\section{Passivation front for a Gaussian spread of barriers}

\subsection{Premises and notation}

A $P_b$ centre is a silicon dangling bond at the interface between silicon and its gate oxide. It is called passivated once a hydrogen atom is bound to it. We seek the fraction $f(t)$ of centres that are still unpassivated after an anneal of duration $t$ in molecular hydrogen. The model has five premises.

\begin{enumerate}
\item[(P1)] \emph{Reaction.} Passivation is the single step $P_b+\mathrm{H_2}\to P_b\mathrm{H}+\mathrm{H}$. The reverse step is excluded, the released atom takes no further part, and no new centres form. At $t=0$ all centres are unpassivated.

\item[(P2)] \emph{Rate.} Centres react independently. A centre with barrier $E$ reacts with a probability per unit time
\begin{equation}\label{eq:rate}
r(E)=k_0h\,e^{-E/kT}.
\end{equation}
Here $k$ is Boltzmann's constant, $T$ the temperature and $h$ the number of $\mathrm{H_2}$ molecules per unit volume at the interface. The prefactor $k_0$ is the same for all centres and independent of $T$. Its dimension is volume per time, so $k_0ht$ is a pure number.

\item[(P3)] \emph{Conditions.} $T$ and $h$ are uniform over the interface and constant during the anneal.

\item[(P4)] \emph{Barriers.} Each centre keeps its own barrier, independent of $t$ and $T$. The barriers have the Gaussian density
\begin{equation}\label{eq:rho}
\rho(E)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(E-E_m)^2}{2s^2}\right],
\end{equation}
with mean $E_m$ and standard deviation $s$, called the spread. The centres are so numerous that $f$ is identified with their mean survival probability.

\item[(P5)] \emph{Wide spread.} The ratio $\epsilon=kT/s$ is small compared with 1.
\end{enumerate}

The equalities and inequalities below follow from (P1)--(P4) and hold for any $\epsilon>0$. Premise (P5) enters where higher powers of $\epsilon$ are dropped.

Write the normal density and its upper tail as
\begin{equation}\label{eq:Q}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
Q(z)=\int_z^\infty\varphi(v)\,dv=\frac12\operatorname{erfc}\frac{z}{\sqrt2}.
\end{equation}
The last form follows from $\operatorname{erfc}a=(2/\sqrt\pi)\int_a^\infty e^{-u^2}du$ with $v=\sqrt2\,u$. The fraction of centres with a barrier above $E$ is then $Q[(E-E_m)/s]$. Repeated use of $\varphi'=-z\varphi$ gives
\begin{equation}\label{eq:dQ}
Q'=-\varphi,\quad Q''=z\varphi,\quad Q'''=(1-z^2)\varphi,\quad Q^{(4)}=(z^3-3z)\varphi.
\end{equation}

\subsection{Survival probability}

Let $p(E,t)$ be the probability that a centre with barrier $E$ is unpassivated at time $t$. By (P1) its balance has a loss term and no gain term:
\begin{equation}
\frac{\partial p}{\partial t}=-r(E)\,p,\qquad p(E,0)=1.
\end{equation}
By (P3) the rate does not depend on time, so
\begin{equation}\label{eq:p}
p(E,t)=\exp\left(-k_0ht\,e^{-E/kT}\right).
\end{equation}
Averaging over the barriers by (P4) gives
\begin{equation}\label{eq:f}
f(t)=\int_{-\infty}^{\infty}\rho(E)\,p(E,t)\,dE.
\end{equation}
Time and concentration enter through the product $ht$. Since $p$ falls with $t$ at each $E$, the fraction $f$ falls monotonically from 1 towards 0.

The integral includes negative barriers, with total weight $w=Q(E_m/s)$. Let $f_+$ and $f_-$ be the mean survival probabilities of the centres with $E>0$ and $E<0$. Then $f=(1-w)f_++wf_-$, and both means lie between 0 and 1. Hence
\begin{equation}\label{eq:cut}
|f-f_+|=w\,|f_--f_+|\le w.
\end{equation}
Cutting the Gaussian at $E=0$ and renormalising it therefore changes $f$ by at most $w$. We keep the whole real axis.

\subsection{Position and width of the front}

For $t>0$ define the barrier $E_0$ at which $r(E_0)\,t=1$, and measure barriers from it in units of $kT$:
\begin{equation}\label{eq:E0}
E_0=kT\ln(k_0ht),\qquad x=\frac{E-E_0}{kT}.
\end{equation}
Then $k_0ht\,e^{-E/kT}=e^{-x}$, and \eqref{eq:p} becomes
\begin{equation}\label{eq:G}
p=G(x)=\exp(-e^{-x}).
\end{equation}
The function $G$ rises monotonically from 0 at $x\to-\infty$ to 1 at $x\to+\infty$. Centres far below $E_0$ have reacted and centres far above it have not. The transition between the two groups is the \emph{passivation front}. Time appears in $E_0$ and not in $G$, so the front moves along the barrier axis without changing shape.

To locate the front, use its slope
\begin{equation}
g(x)=G'(x)=\exp(-x-e^{-x}).
\end{equation}
This is positive and has unit integral, so it is a probability density. Denote averages over it by $\langle A\rangle=\int A(x)\,g(x)\,dx$. The substitution $u=e^{-x}$ turns $g\,dx$ into $e^{-u}du$ on $0<u<\infty$, and Euler's integral gives
\begin{equation}\label{eq:M}
\langle e^{\lambda x}\rangle=\int_0^\infty u^{-\lambda}e^{-u}\,du=\Gamma(1-\lambda),\qquad\lambda<1.
\end{equation}
For $|\lambda|<1$ the gamma function obeys the series
\begin{equation}\label{eq:lnG}
\ln\Gamma(1-\lambda)=\gamma\lambda+\sum_{n=2}^{\infty}\frac{\zeta(n)}{n}\lambda^n,
\end{equation}
where $\gamma=0.5772$ is Euler's constant and $\zeta$ is Riemann's zeta function. The term linear in $\lambda$ gives $\langle x\rangle=\gamma$. For the centred variable $y=x-\gamma$ that term drops out:
\begin{equation}
\langle e^{\lambda y}\rangle
=1+\frac{\zeta(2)}{2}\lambda^2+\frac{\zeta(3)}{3}\lambda^3
+\left[\frac{\zeta(4)}{4}+\frac{\zeta(2)^2}{8}\right]\lambda^4+\dots
\end{equation}
The coefficient of $\lambda^n$ is $\langle y^n\rangle/n!$. With $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$,
\begin{equation}\label{eq:mom}
\langle y\rangle=0,\quad
\langle y^2\rangle=\frac{\pi^2}{6},\quad
\langle y^3\rangle=2\zeta(3),\quad
\langle y^4\rangle=\frac{3\pi^4}{20}.
\end{equation}
Define the position of the front as the mean of its slope, and its width as the standard deviation of its slope. In energy units these are
\begin{equation}\label{eq:Estar}
E_\star=kT\left[\ln(k_0ht)+\gamma\right],\qquad \Delta=\frac{\pi kT}{\sqrt6}.
\end{equation}
Premise (P5) thus says that the front is narrow compared with the distribution through which it moves.

The position $E_\star$ also obeys an equal-area rule. Replace $G$ by a unit step at $x=c$. The step omits the survivors below $c$ and counts too many above $c$. Integration by parts of both areas gives
\begin{equation}
\int_{-\infty}^{c}G\,dx-\int_c^{\infty}(1-G)\,dx=-\langle x-c\rangle=c-\gamma.
\end{equation}
The boundary terms vanish because $G$ on the left, and $1-G$ on the right, decay at least exponentially. The two areas cancel at $c=\gamma$, that is, for a step at $E_\star$.

\subsection{The fraction as an average over sharp steps}

By \eqref{eq:rho} and \eqref{eq:Q}, $\rho(E)$ is minus the derivative of $Q[(E-E_m)/s]$ with respect to $E$. Insert this in \eqref{eq:f} and integrate by parts. The boundary term vanishes at the lower end because $p\to0$, and at the upper end because $Q\to0$. What remains is
\begin{equation}\label{eq:parts}
f=\int_{-\infty}^{\infty}Q\left(\frac{E-E_m}{s}\right)\frac{\partial p}{\partial E}\,dE.
\end{equation}
Now $(\partial p/\partial E)\,dE=g(x)\,dx$ and $E=E_0+kTx=E_\star+kTy$. Introduce the distance of the front from the mean barrier, in units of the spread:
\begin{equation}\label{eq:z}
z=\frac{E_\star-E_m}{s}.
\end{equation}
The argument of $Q$ in \eqref{eq:parts} is then $z+\epsilon y$, and
\begin{equation}\label{eq:avg}
f=\langle Q(z+\epsilon y)\rangle.
\end{equation}
No term has been dropped. Each value of $y$ stands for a sharp step at $E_\star+kTy$, which leaves the fraction $Q(z+\epsilon y)$ unpassivated, and $f$ is the average over such steps. The six quantities $k_0$, $h$, $t$, $T$, $E_m$ and $s$ act through the two numbers $z$ and $\epsilon$.

\subsection{The front formula and its error}

Since $Q$ is smooth, Taylor's theorem with the Lagrange remainder applies for each $y$:
\begin{equation}\label{eq:taylor}
Q(z+\epsilon y)=Q(z)-\epsilon y\,\varphi(z)+\tfrac12\epsilon^2y^2Q''(\xi),
\end{equation}
with $\xi$ between $z$ and $z+\epsilon y$. Average this over $y$. The linear term vanishes because $\langle y\rangle=0$. To bound the last term, note from \eqref{eq:dQ} that $Q''$ tends to zero at infinity and is stationary at $\pm1$, so $|Q''|\le\varphi(1)=1/\sqrt{2\pi e}$. With $\langle y^2\rangle=\pi^2/6$,
\begin{equation}\label{eq:bound}
|f-Q(z)|\le C_2\,\epsilon^2,\qquad C_2=\frac{\pi^2}{12\sqrt{2\pi e}}=0.199.
\end{equation}
The bound does not contain $z$, so it holds at all times $t>0$. Under (P5) we drop the remainder and obtain the \emph{front formula}
\begin{equation}\label{eq:result}
\boxed{\;f(t)\approx\frac12\operatorname{erfc}\left[\frac{E_\star-E_m}{\sqrt2\,s}\right],\qquad
E_\star=kT\left[\ln(k_0ht)+\gamma\right].\;}
\end{equation}
To within $C_2(kT/s)^2$, the unpassivated fraction equals the fraction of centres whose barrier lies above $E_\star$.

The constant $\gamma$ is what makes the error of second order. A step placed at $E_0+c\,kT$ would give
\begin{equation}\label{eq:wrong}
Q[z+(c-\gamma)\epsilon]=Q(z)-(c-\gamma)\,\epsilon\,\varphi(z)+O(\epsilon^2),
\end{equation}
which differs from $f$ at first order unless $c=\gamma$. In particular, a step at $E_0$ overestimates $f$ by $\gamma\epsilon\varphi(z)$ to leading order.

\subsection{The next two terms}

Carry the expansion \eqref{eq:taylor} to third order and average it with \eqref{eq:dQ} and \eqref{eq:mom}:
\begin{equation}\label{eq:next}
f=Q(z)+\frac{\pi^2}{12}\epsilon^2z\,\varphi(z)+\frac{\zeta(3)}{3}\epsilon^3(1-z^2)\,\varphi(z)+R_4.
\end{equation}
The remainder obeys $|R_4|\le\epsilon^4\langle y^4\rangle\max|Q^{(4)}|/24$. The extrema of $Q^{(4)}$ lie at the zeros of $Q^{(5)}=-(z^4-6z^2+3)\varphi$, that is, at $z^2=3\pm\sqrt6$. There $|Q^{(4)}|=\sqrt6\,|z|\,\varphi(z)$, and the larger value belongs to $z_4=(3-\sqrt6)^{1/2}$. Hence
\begin{equation}\label{eq:R4}
|R_4|\le C_4\,\epsilon^4,\qquad C_4=\frac{\pi^4\sqrt6}{160}\,z_4\,\varphi(z_4)=0.335.
\end{equation}

The second-order term has the sign of $z$. At fixed $z\ne0$ and small enough $\epsilon$, the front formula is therefore too high before the front reaches $E_m$ and too low afterwards.

This term can be absorbed in a larger spread. Add the variances of the barriers and of the front:
\begin{equation}\label{eq:wide}
s_{\mathrm{eff}}^2=s^2+\Delta^2,\qquad
f\approx\frac12\operatorname{erfc}\left[\frac{E_\star-E_m}{\sqrt2\,s_{\mathrm{eff}}}\right].
\end{equation}
The right side is $Q$ at the argument $z(1+\pi^2\epsilon^2/6)^{-1/2}=z-\pi^2\epsilon^2z/12+O(\epsilon^4)$. Expanding with $Q'=-\varphi$ reproduces the first two terms of \eqref{eq:next}. At fixed $z$ the error of \eqref{eq:wide} is thus $O(\epsilon^3)$.

\subsection{Relative error in the tail}

The bound \eqref{eq:bound} is absolute. It allows a large relative error once $Q(z)$ has fallen below $C_2\epsilon^2$. For a relative bound, expand $\ln Q$ in place of $Q$. Define $m(z)=\varphi(z)/Q(z)$, which is positive. Then
\begin{equation}
(\ln Q)'=-m,\qquad(\ln Q)''=-m'=-m(m-z).
\end{equation}
To bound the second derivative, regard $\varphi(v)/Q(z)$ as a probability density on $v>z$. Use $v\varphi=-\varphi'$ for its first moment, and one integration by parts for its second:
\begin{equation}
\int_z^\infty\frac{v\,\varphi(v)}{Q(z)}\,dv=m,\qquad
\int_z^\infty\frac{v^2\varphi(v)}{Q(z)}\,dv=1+zm.
\end{equation}
The mean exceeds the lower limit, so $m>z$. The variance $1+zm-m^2$ is positive, so $m(m-z)<1$. Together these give $-1<(\ln Q)''<0$. Taylor's theorem for $\ln Q$ then yields, for any shift $\delta$ and with $m=m(z)$,
\begin{equation}\label{eq:sandwich}
e^{-m\delta-\delta^2/2}\le\frac{Q(z+\delta)}{Q(z)}\le e^{-m\delta}.
\end{equation}

Put $\delta=\epsilon y$ and average. By \eqref{eq:avg} the middle term becomes $f/Q(z)$. On the left, the exponential is convex, so Jensen's inequality $\langle e^A\rangle\ge e^{\langle A\rangle}$ gives the lower bound $\exp(-\pi^2\epsilon^2/12)$. On the right, \eqref{eq:M} with $\lambda=-a$ and $a=m\epsilon>0$ gives $e^{\gamma a}\Gamma(1+a)$. The Weierstrass product for $\Gamma$, with $u-\ln(1+u)\le u^2/2$ for $u\ge0$, bounds its logarithm:
\begin{equation}
\gamma a+\ln\Gamma(1+a)=\sum_{n=1}^\infty\left[\frac an-\ln\left(1+\frac an\right)\right]\le\frac{\pi^2a^2}{12}.
\end{equation}
Therefore
\begin{equation}\label{eq:rel}
\exp\left(-\frac{\pi^2\epsilon^2}{12}\right)\le\frac{f}{Q(z)}\le\exp\left(\frac{\pi^2m^2\epsilon^2}{12}\right).
\end{equation}

For $z\ge0$ we have $m<z+1$, since $m\ge z+1$ would imply $m(m-z)\ge1$. For $z<0$ we have $m<m(0)<1$, since $m'>0$. The front formula thus has a small relative error when $\epsilon$ is small and, for positive $z$, $\epsilon z$ is small too. Its range of validity in the relative sense is (P1)--(P4) together with
\begin{equation}\label{eq:range}
kT\ll s,\qquad E_\star-E_m\ll\frac{s^2}{kT}.
\end{equation}

The second condition cannot be dropped. In \eqref{eq:avg}, keep the part with $y<-1$, which has weight $G(\gamma-1)$ and on which $Q(z+\epsilon y)>Q(z-\epsilon)$. The left side of \eqref{eq:sandwich} with $\delta=-\epsilon$, together with $m>z$, gives
\begin{equation}
\frac{f}{Q(z)}>G(\gamma-1)\,e^{\epsilon z-\epsilon^2/2}.
\end{equation}
At fixed $\epsilon$ this ratio grows without limit as $z\to\infty$, although $f$ and $Q(z)$ both tend to zero.

\subsection{Consequences for an anneal}

\paragraph{Logarithmic time.} The front reaches the mean barrier at the time $t_m$ for which $E_\star=E_m$. From \eqref{eq:Estar} and \eqref{eq:z},
\begin{equation}\label{eq:tm}
t_m=\frac{e^{E_m/kT-\gamma}}{k_0h},\qquad z=\epsilon\ln\frac{t}{t_m}.
\end{equation}
In the front formula, $f$ is therefore a Gaussian tail in $\ln t$, with centre $\ln t_m$ and standard deviation $s/kT$. At $t_m$ we have $z=0$, and the front formula gives $f\approx Q(0)=1/2$.

Differentiate \eqref{eq:avg} under the average, which is allowed because $Q'$ is bounded. With $dz/d\ln t=\epsilon$ and $\varphi\le1/\sqrt{2\pi}$,
\begin{equation}\label{eq:slope}
-\frac{df}{d\ln t}=\epsilon\,\langle\varphi(z+\epsilon y)\rangle\le\frac{kT}{\sqrt{2\pi}\,s}.
\end{equation}
A tenfold increase of $t$ or of $h$ advances the front by $kT\ln10$. It passivates at most the fraction $\epsilon\ln10/\sqrt{2\pi}$ of the initial centres.

\paragraph{Time to reach a target.} Let $F$ be a target fraction, $0<F<1$, and define $z_F$ by $Q(z_F)=F$. The front formula requires $E_\star=E_m+sz_F$, which takes the time
\begin{equation}\label{eq:tF}
t_F=t_m\exp\left(\frac{sz_F}{kT}\right).
\end{equation}
For $F<1/2$ the number $z_F$ is positive, and $t_F$ grows exponentially with the spread. If instead all centres have the barrier $E_m$, equation \eqref{eq:p} gives the fraction and the time
\begin{equation}\label{eq:single}
f_1=e^{-r(E_m)t},\qquad t_1=\frac{\ln(1/F)}{r(E_m)}.
\end{equation}

To correct \eqref{eq:tF}, put $z=z_F+\delta z$ in \eqref{eq:next} and set $f=F$. The leading terms give $\delta z=\pi^2\epsilon^2z_F/12$. By \eqref{eq:tm} the shift of $\ln t$ is $\delta z/\epsilon$, so the corrected time is
\begin{equation}\label{eq:tFc}
t_F'=t_F\exp\left(\frac{\pi^2\epsilon z_F}{12}\right).
\end{equation}
At fixed $F$ its logarithm has an error $O(\epsilon^2)$. An error of second order in the fraction thus becomes one of first order in the time.

\paragraph{Temperature.} At fixed $ht$ the position $E_\star$ is proportional to $T$. Take $E_\star>0$ and $E_m+sz_F>0$. The front formula then reaches the target at
\begin{equation}\label{eq:TF}
T_F=\frac{E_m+sz_F}{k\left[\ln(k_0ht)+\gamma\right]},
\end{equation}
which is linear in the spread. A rise $\delta T$ moves the front by $E_\star\,\delta T/T$. Equating this to $kT\ln10$ gives the rise that moves the front as far as a tenfold time:
\begin{equation}\label{eq:dT}
\delta T=\frac{kT^2\ln10}{E_\star}.
\end{equation}

\subsection{Numerical illustration: a low-temperature oxide}

Take a low-temperature oxide with spread $s=0.15$ eV, annealed at $T=600$ K for $t=1800$ s. The other quantities are assumed parameters of the model: $E_m=1.5$ eV, $k_0=10^{-7}\ \mathrm{cm^3\,s^{-1}}$ and $h=10^{17}\ \mathrm{cm^{-3}}$. All results below belong to this model.

The thermal energy is $kT=51.7$ meV, so $\epsilon=0.345$ and the front has width $\Delta=66.3$ meV. Negative barriers have the weight $w=7.6 \times 10^{-24}$. With $\ln(k_0ht)=30.52$, equations \eqref{eq:E0} and \eqref{eq:Estar} give $E_0=1.578$ eV and $E_\star=1.608$ eV. The front stands at $z=0.719$, and the front formula gives
\begin{equation}
f\approx Q(z)=0.236.
\end{equation}

Numerical integration of \eqref{eq:f} gives $f=0.256$. The difference, $0.020$, lies within the bound $C_2\epsilon^2=0.024$. The ratio $f/Q(z)=1.09$ lies between the limits $0.907$ and $1.18$ of \eqref{eq:rel}. A step at $E_0$ would give $0.301$, with a larger error. The widened form \eqref{eq:wide}, with $s_{\mathrm{eff}}=0.164$ eV, gives $0.255$, with a smaller error.

Without the spread, \eqref{eq:single} gives $f_1=0.0108$ for the same anneal. The spread thus leaves $24$ times as many centres unpassivated.

The table follows the same anneal in time. The front passes the mean barrier at $t_m=223$ s and advances by $0.119$ eV per decade.

\begin{center}
\begin{tabular}{rrccc}
\hline
$t$ (s) & $z$ & $Q(z)$ & \eqref{eq:next} without $R_4$ & Integral \eqref{eq:f} \\
\hline
$1$ & $-1.86$ & $0.9689$ & $0.9532$ & $0.9541$ \\
$10$ & $-1.07$ & $0.8578$ & $0.8337$ & $0.8375$ \\
$100$ & $-0.28$ & $0.6090$ & $0.6045$ & $0.6046$ \\
$1000$ & $0.52$ & $0.3026$ & $0.3244$ & $0.3205$ \\
$10000$ & $1.31$ & $0.0950$ & $0.1147$ & $0.1137$ \\
$100000$ & $2.10$ & $0.0177$ & $0.0242$ & $0.0253$ \\
\hline
\end{tabular}
\end{center}

In each row $f-Q(z)$ has the sign of $z$ and obeys \eqref{eq:bound}. The last two columns agree within $C_4\epsilon^4=0.0047$. No decade lowers $f$ by more than $0.317$, the limit set by \eqref{eq:slope}. In the last row $\epsilon z=0.73$ and $f/Q(z)=1.43$, against the upper limit $1.81$ from \eqref{eq:rel}.

Replacing the front by a sharp step at $E_\star$ turns the integral \eqref{eq:f} into the front formula \eqref{eq:result}, and the figure compares the two as functions of $t$ at $T=600$ K and $s=0.15$ eV, with $E_m$, $k_0$ and $h$ as above. The front formula is too high at short times and too low at long times, by at most $0.024$, while the widened form \eqref{eq:wide} follows the integral more closely. The single-barrier fraction \eqref{eq:single} falls within about two decades of time, whereas the spread stretches the decay over about five.

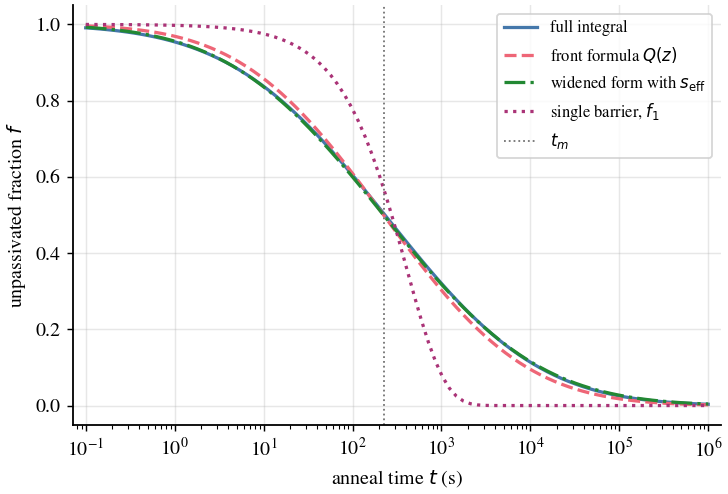

Finally set the target $F=0.1$, for which $z_F=1.28$. Equation \eqref{eq:tF} gives $t_F=9200$ s, at which the integral is $0.119$. The corrected time \eqref{eq:tFc} is $t_F'=1.3 \times 10^{4}$ s, at which it is $0.097$. A single barrier would need $t_1=920$ s. If the duration stays at $1800$ s, a rise of $44$ K moves the front as far as a tenfold time, and the front formula reaches the target at $T_F=631$ K.